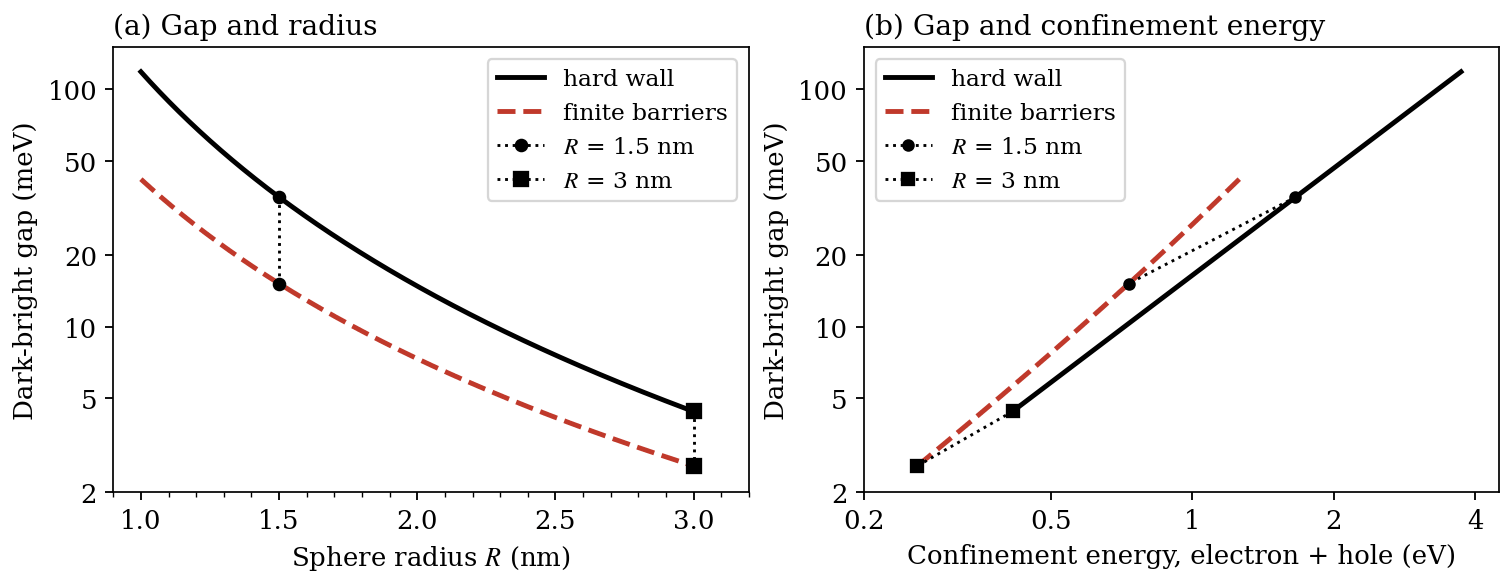

**Exercise**

A CdSe-like semiconductor sphere holds one electron and one hole. Their lowest states form two groups: dark ones, which hardly emit light, and bright ones above them. The gap between the groups grows with the chance of finding both particles in the same place. The confinement energy is the energy the two particles gain by being squeezed into the sphere.

The figure compares two models: a hard wall, which no particle can enter, and finite barriers, into which both particles leak. Both models leave out the attraction between electron and hole, which would raise the gaps, so compare the curves with each other and not with a measured gap.

Suppose a sphere of radius 1.5 nm follows the finite-barrier model exactly. Aigerim knows only its radius, from an electron microscope. Tomasi knows only its confinement energy, worked out from the colour of light it absorbs. Both predict the dark-bright gap with the hard-wall curve.

1. What gap does each predict, and by what factor is each wrong?
2. What radius would Tomasi assign to the sphere?
3. For a hard wall, the confinement energy is proportional to $R^{-2}$ and the gap to $R^{-3}$. Use this and the circles in panel (b) to explain Tomasi's error.

**Solution**

**1.** The true gap is at the lower circle in panel (a), about 15 meV. Aigerim stays at the same radius and goes up to the black curve: 35 meV, too large by a factor of $35/15\approx2.3$.

Tomasi starts from the circle on the red line in panel (b), at about 0.73 eV. He stays at that energy, so he must go straight down to the black line, where he finds about 10 meV. His value is too small by a factor of $15/10=1.5$. The same wrong model errs upwards for one and downwards for the other.

**2.** In panel (a), the black curve passes through 10 meV near 2.3 nm. Tomasi thinks the sphere is about one and a half times as wide as it is.

**3.** The circles in panel (b) lie at about 1.65 and 0.73 eV. At fixed radius, leakage therefore divides the energy by $1.65/0.73\approx2.3$, nearly the same factor as for the gap.

Tomasi's model has no leakage, so it can explain the low energy only by a larger sphere. Eliminating $R$ from the two hard-wall laws gives

$$\text{gap}\propto(\text{energy})^{3/2}.$$

Dividing the energy by 2.3 through size alone thus divides the gap by $2.3^{3/2}\approx3.5$, from 35 to 10 meV. Leakage divides it only by 2.3, to 15 meV.

This is also why the dotted line between the circles is less steep than the black line: softening the wall costs less gap, for the same loss of energy, than enlarging the sphere.